\section*{Coolant film under a diamond wire: the wrong viscosity}

The first attempt below is \textbf{wrong}: it uses the viscosity of the base liquid for a coolant loaded with swarf, and its film comes out too thin.

\subsection*{Model}

A wire runs at speed $V$ along $+x$ over the stationary floor of a kerf in a silicon ingot. Its underside is a flat strip $|y|\le d/2$ at height $z=h(x)$ above the floor, with $h(0)=h_{\mathrm{in}}$ and $h'=dh/dx$. The film carries a prescribed uniform load $q$ per length, and its gauge pressure $p$ vanishes at both edges. The flow is steady, isothermal, incompressible and free of inertia, sticks to both walls, and has $h\ll d$ and $|h'|\ll1$. In the short-bearing approximation we drop pressure-driven flow along $x$ and impose no pressure condition at the ends.

The coolant is a water-based liquid of viscosity $\mu_0$ carrying swarf at a uniform volume fraction $\phi$. The particles are much smaller than $h$ and move with the liquid. We take this slurry to be Newtonian, with the Krieger--Dougherty viscosity
\begin{equation}
\mu=r\mu_0,\qquad r=\left(1-\frac{\phi}{\phi_m}\right)^{-5\phi_m/2},
\label{eq:kd}
\end{equation}
where $\phi_m$ is the packing limit.

Diamond grits protrude by $h_g$ from the strip. We assume that they leave the flow undisturbed and carry no load while $h>h_g$. The model covers the stretch from the inlet to the touchdown point $x_g$, where $h=h_g$.

All parameters are assumed, so the numerical results are the model's: $d=100~\mu\mathrm{m}$, $V=20$~m/s, $q=0.2$~N/m, $h_{\mathrm{in}}=6~\mu\mathrm{m}$, $h_g=2~\mu\mathrm{m}$, $\mu_0=1$~mPa\,s, $\phi=0.1$ and $\phi_m=0.6$.

\subsection*{The wrong attempt}

``The coolant is mostly water, so the volume fluxes per unit width are''
\begin{equation}
Q_x=\frac{Vh}{2},\qquad Q_y=-\frac{h^3}{12\mu_0}\frac{\partial p}{\partial y}.
\tag{W1}
\end{equation}
Continuity, $\partial_xQ_x+\partial_yQ_y=0$, and the edge conditions give
\begin{equation}
p=-\frac{3\mu_0Vh'}{h^3}\left(\frac{d^2}{4}-y^2\right),\qquad
q=\int_{-d/2}^{d/2}p\,dy=-\frac{\mu_0Vd^3h'}{2h^3}.
\tag{W2}
\end{equation}
Integration from the inlet yields the wrong profile $h_w$:
\begin{equation}
\frac{1}{h_w^2}=\frac{1}{h_{\mathrm{in}}^2}+\frac{4qx}{\mu_0Vd^3}.
\tag{W3}
\end{equation}
It puts touchdown at 5.56~mm, which is wrong.

\subsection*{The symptom}

Equation (W3) contains no $\phi$. As $\phi\to\phi_m$, the viscosity \eqref{eq:kd} diverges, a finite pressure squeezes nothing out sideways, and the gap must stay at $h_{\mathrm{in}}$. Yet (W3) thins as fast as it would for clean liquid.

A volume budget exposes the fault at any $\phi>0$. Eliminating $h'$ from (W2) gives $p=(6q/d^3)(d^2/4-y^2)$, whatever the viscosity. Along $h_w$, the flow dragged by the wire falls, per unit length, by
\begin{equation}
-\frac{d}{dx}\left(\frac{Vh_w}{2}\,d\right)=\frac{qh_w^3}{\mu_0d^2}.
\end{equation}
The same pressure drives slurry of viscosity $\mu$ through the two edges at the rate
\begin{equation}
2\,\frac{h_w^3}{12\mu}\,\frac{6q}{d^2}=\frac{qh_w^3}{\mu d^2}.
\end{equation}
A fraction $1-1/r$ of the lost volume has nowhere to go.

\subsection*{The faulty line}

The fault is $Q_y$ in (W1). Liquid and particles leave the gap together, so the shear stress is that of the mixture, $\mu\,\partial v/\partial z$, with $v$ the sideways velocity. Using $\mu_0$ overstates the leakage at a given gap by the factor $r$.

\subsection*{The mended derivation}

The momentum balance $\mu\,\partial_z^2v=\partial_yp$, with $v=0$ at both walls, gives $v=z(z-h)\,\partial_yp/(2\mu)$. The velocity along the wire is $Vz/h$. Integrating both across the gap,
\begin{equation}
Q_x=\frac{Vh}{2},\qquad Q_y=-\frac{h^3}{12\mu}\frac{\partial p}{\partial y}.
\end{equation}
Continuity becomes $\partial_y(h^3\partial_yp)=6\mu Vh'$, so
\begin{equation}
p=-\frac{3\mu Vh'}{h^3}\left(\frac{d^2}{4}-y^2\right),\qquad
q=-\frac{\mu Vd^3h'}{2h^3}=\frac{\mu Vd^3}{4}\left(\frac{1}{h^2}\right)'.
\end{equation}
Since $q$ is uniform,
\begin{equation}
\boxed{\frac{1}{h^2}=\frac{1}{h_{\mathrm{in}}^2}+\frac{4qx}{\mu Vd^3}}
\label{eq:film}
\end{equation}
or $h=h_{\mathrm{in}}/\sqrt{1+x/x_0}$ with $x_0=\mu Vd^3/(4qh_{\mathrm{in}}^2)$. This profile closes the volume budget and tends to $h_{\mathrm{in}}$ as $\mu\to\infty$. For $x_0\ll x\le x_g$ the inlet thickness drops out:
\begin{equation}
h\simeq\sqrt{\frac{\mu Vd^3}{4qx}}.
\end{equation}
Setting $h=h_g$ in \eqref{eq:film} gives
\begin{equation}
x_g=\frac{\mu Vd^3}{4q}\left(\frac{1}{h_g^2}-\frac{1}{h_{\mathrm{in}}^2}\right).
\label{eq:touch}
\end{equation}

\subsection*{Size of the error}

With $s=x/x_0$, the two profiles stand in the ratio
\begin{equation}
\frac{h_w}{h}=\sqrt{\frac{1+s}{1+rs}}.
\end{equation}
The radicand has the derivative $(1-r)/(1+rs)^2$, which is negative for $r>1$. The shortfall $1-h_w/h$ therefore grows from zero at the inlet towards the bound $1-r^{-1/2}$, which is $5\phi/4$ to first order in $\phi$.

For the model coolant, $\mu=1.31$~mPa\,s, $x_0=0.913$~mm and the bound is 12.8\,\%.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (mm) & wrong $h_w$ ($\mu$m) & mended $h$ ($\mu$m) & shortfall (\%) \\
\hline
1 & 3.84 & 4.14 & 7.3 \\
2 & 3.05 & 3.36 & 9.3 \\
5 & 2.10 & 2.36 & 11.1 \\
\hline
\end{tabular}
\end{center}

The touchdown distance \eqref{eq:touch} is proportional to $\mu$, so its relative error is the larger quantity $1-1/r$. The film holds the grits off the silicon for 7.30~mm, and the wrong value of 5.56~mm falls short by 23.9\,\%.

Compared with the mended profile $h$, the wrong profile $h_w$ lies lower at every $x>0$, as the plot shows for $\phi=0.1$ and the other model parameters. Both start at $h_{\mathrm{in}}=6~\mu\mathrm{m}$ and flatten downstream, so a thickness shortfall below 12.8\,\% brings the crossing of $h_g=2~\mu\mathrm{m}$ a full 1.75~mm closer to the inlet. Below $h_g$ the grits would touch the floor, and the curves only continue the formulas.

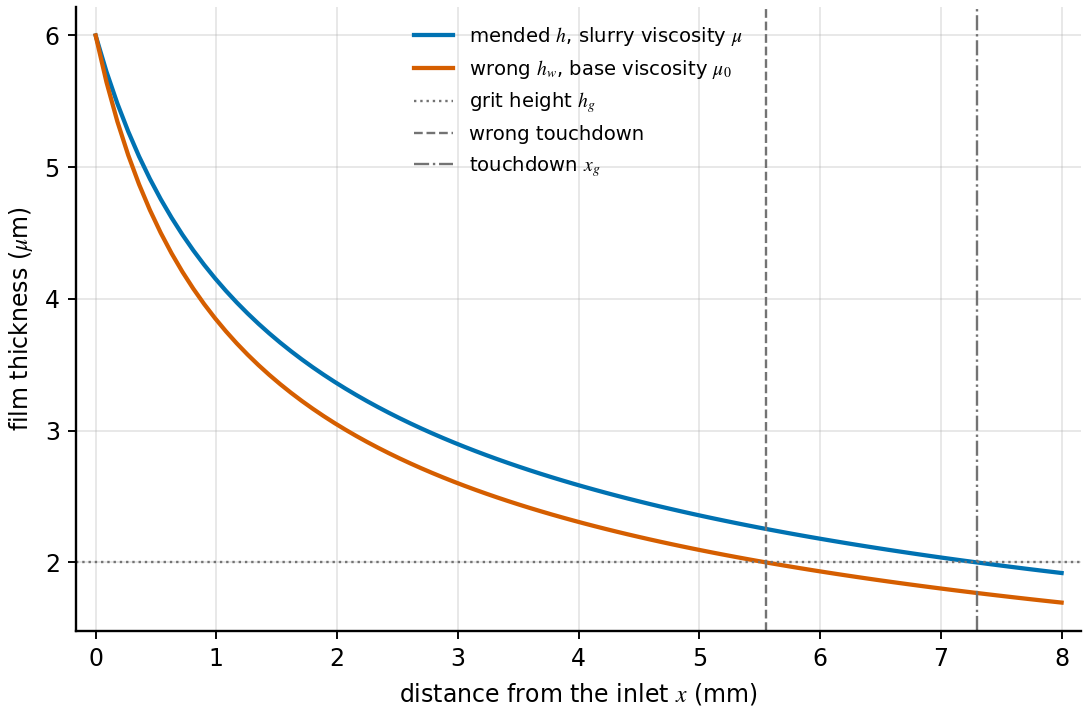

